# Centring tolerance for a luminosity ring at $10^{-4}$

You read a permitted sideways shift of about 3.8 mm at the $10^{-2}$ goal, which is right. You then divided by 100 to get 38 µm for the $10^{-4}$ goal, and concluded that centring needs a more expensive mount than the distance does. The division is where it goes wrong. Follow the yellow line from the upper dotted line down to the lower one, and count the decades it moves to the left. Then do the same for the salmon line.

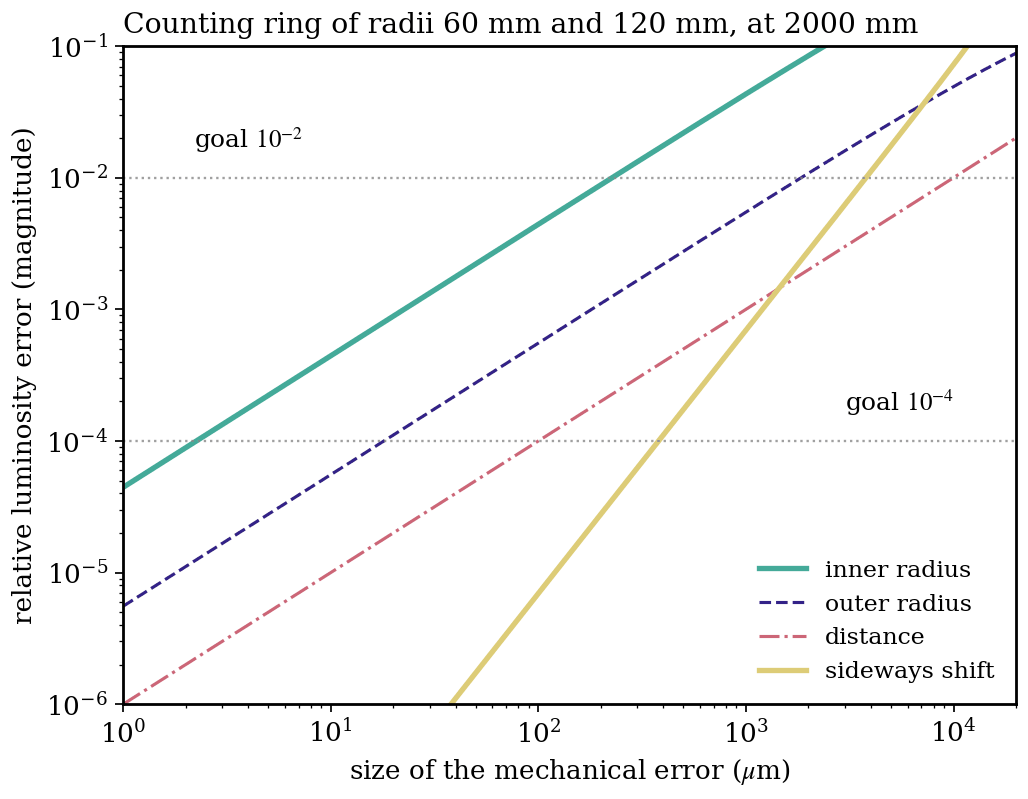

The salmon line moves two decades, the yellow only one. Distance error enters linearly, but a shift $d$ enters as $d^2$: events gained on one side of the ring are lost on the other at first order, and only the second-order remainder survives. A goal 100 times stricter therefore tightens centring by $\sqrt{100}=10$. Your 38 µm is where the yellow line meets the bottom of the frame, at an error of $10^{-6}$, so you would be paying for a hundredth of the allowed error.

The two lines also cross between the goals, near 1.4 mm. Above that size centring is the more demanding of the two; below it, distance is. A ranking made for a 1% monitor can't be carried over to a precision counter.

For the specification, don't use the crossings with the lower dotted line directly, because each of them spends the whole budget on one cause. I would start from this split:

| Quantity | Allowed error | Luminosity error |
|---|---:|---:|
| Inner radius | 1 µm | $4.4\times10^{-5}$ |
| Outer radius | 4 µm | $2.2\times10^{-5}$ |
| Distance | 20 µm | $2.0\times10^{-5}$ |
| Sideways shift | 100 µm | $0.7\times10^{-5}$ |

Even if all four push the same way, the sum is $9.3\times10^{-5}$, just inside the goal. **So choose 100 µm for centring**, and put the money you save into measuring the inner edge. Tightening the shift to 38 µm would gain you only $0.6\times10^{-5}$, which buys about 0.14 µm of slack on the inner radius.

Two details for the drawing:

- The 100 µm is the total offset between ring centre and beam axis, so beam movement counts as well as mounting error.
- The 1 µm applies to how well you *know* the inner radius averaged around the ring. The hole may be machined less accurately if you then measure it and use the measured value.

These curves come from the leading small-angle formula for Bhabha scattering, with the electron ring alone defining the acceptance. Beam size, detector response and radiative corrections are not included. If your $10^{-4}$ has to cover those too, scale the mechanical budget down first: halving it halves the first three tolerances, but divides the centring tolerance only by $\sqrt2$.